You have slabs of a model ionic crystal, 4 to 40 layers thick, and want a surface energy from each one separately. The direct recipe subtracts $N$ bulk layers from the slab energy $E(N)$ and divides by the two faces of area $A$:

$$\gamma_{\rm dir}=\frac{E(N)-N e_b}{2A},\qquad 2A=25\ \text{Å}^2 .$$

The slab energies were computed on a 4×4 in-plane mesh of wave vectors and can't be repeated. You may choose the bulk energy per layer, $e_b$, from four meshes; the third number counts points along the surface normal.

**The need:** at every thickness, $\gamma_{\rm dir}$ must lie within 0.002 J/m² of the value that slabs on a much denser 12×12 in-plane mesh would give. Which bulk mesh do you take, and how much room is left?

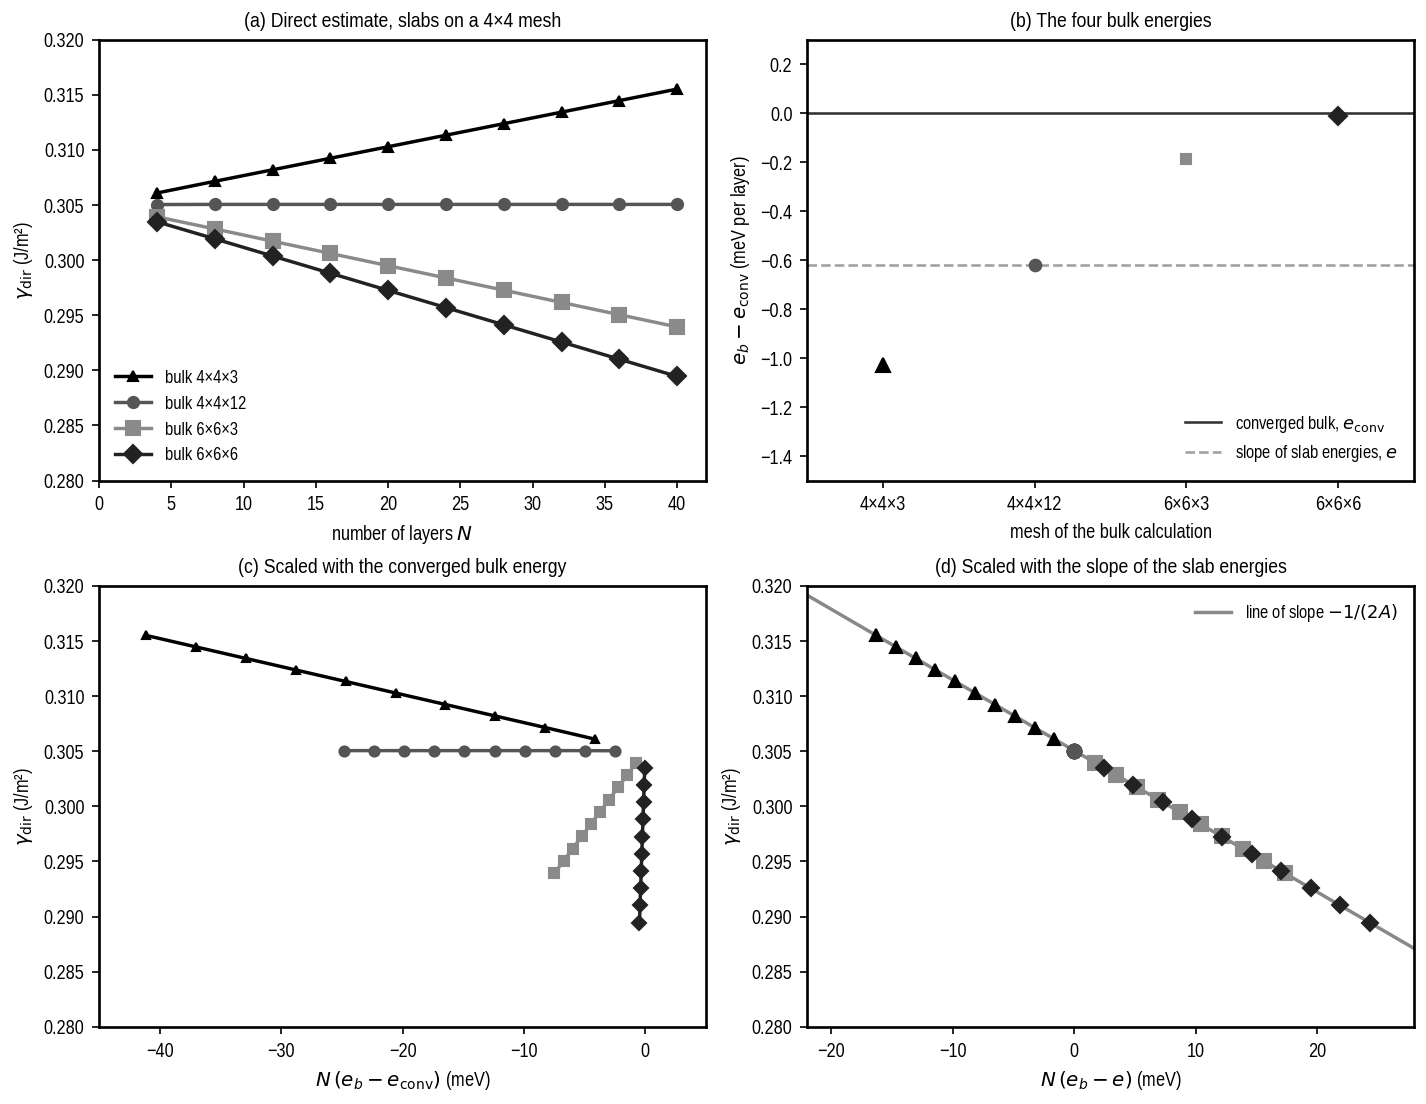

**The usual choice**

Most people would pick the bulk energy closest to convergence. Panel (b) names it at once: the diamond, 6×6×6, practically on the solid line. Now follow the diamonds in panel (a). They fall more steeply than any other set. The triangles, which have the worst bulk energy of the four, drift less.

Panel (c) tests the idea behind this choice. If the distance from the converged bulk energy governed the error, the four sets would share one line there. Instead they fan out. The circles run through more than 20 meV of accumulated bulk error without changing height, while the diamonds drop at almost no bulk error at all.

In panel (d) the same estimates are plotted against a different distance, measured from $e$, the energy that each added layer contributes to the slabs themselves. All four sets now fall on one line. This is the quantity to design with.

**From the need to a tolerance**

First, the fixed cost. The level row of circles in panel (a) is the surface energy on the slabs' own mesh. It lies 0.0008 J/m² above the 12×12 value, and no choice of bulk energy makes the slabs' sampling better. Measured from that row, the estimate may therefore rise by only 0.0012 J/m², but may fall by 0.0028 J/m².

Next, the exchange rate. The line in panel (d) drops from about 0.319 to 0.287 J/m² between −22 and 28 meV, which is 0.00064 J/m² per meV. The allowed window on its horizontal axis is then

$$-\frac{0.0012}{0.00064}\approx-1.9\ \text{meV}\quad\text{to}\quad+\frac{0.0028}{0.00064}\approx+4.4\ \text{meV}.$$

The mismatch is counted once per layer, so the thickest slab sets the limit. Dividing by 40, $e_b$ may lie at most 0.05 meV below $e$ or 0.11 meV above it.

Draw that narrow band around the dashed line in panel (b). One marker is inside.

**The choice: 4×4×12**

Its marker sits on the dashed line as closely as the plot can show, so nearly the whole tolerance is unspent. At 40 layers the estimate is off by the fixed 0.0008 J/m², which leaves a margin of 0.0012 J/m² to the upper limit.

For the other three, divide the window by the marker's distance from the dashed line to find the greatest usable thickness:

| Bulk mesh | Distance from $e$ (meV per layer) | Limit (layers) | Thickest slab drawn that passes |
|---|---|---|---|
| 4×4×3 | −0.41 | $1.9/0.41\approx4.6$ | 4 |
| 6×6×3 | +0.43 | $4.4/0.43\approx10$ | 8 |
| 6×6×6 | +0.61 | $4.4/0.61\approx7$ | 4 |

Could a still better bulk calculation rescue the usual choice? Put $e_b$ exactly on the solid line. The gap between the two horizontal lines is 0.62 meV per layer, so at 40 layers

$$40\times0.62\times0.00064\approx0.016\ \text{J/m}^2,$$

almost six times the permitted fall. A perfect bulk energy fails here.

**Why the less accurate energy works**

Every interior layer of these slabs carries the sampling error of the 4×4 mesh. A bulk energy with the same error removes it from the difference. A converged one leaves it behind, once for every layer.

That does not make coarse meshes good in general. The triangle has the right in-plane mesh and still fails, because three points along the normal are too few. A slab has no such mesh: its layers are all present in the calculation, so its bulk partner must be converged in that direction. The rule is to *match* the in-plane mesh and *converge* the normal one.

The squares break both halves of this rule, yet they drift less than the diamonds, which break only the first. Two errors are partly cancelling: the coarse normal mesh pulls $e_b$ down towards the dashed line and hides some of the in-plane mismatch. Going from 6×6×3 to 6×6×6 removes that cover, so the bulk energy improves and the drift steepens.

The model contains only electron hopping between two alternating kinds of site, without Coulomb forces or relaxation, so its surface energy belongs to no real crystal. The tolerance can be carried over to other nonpolar, insulating slabs: for an allowed drift $\Delta\gamma$, the bulk energy must agree with the slabs' energy per added layer to within $2A\,\Delta\gamma/N_{\max}$, where $N_{\max}$ is the number of layers in the thickest slab.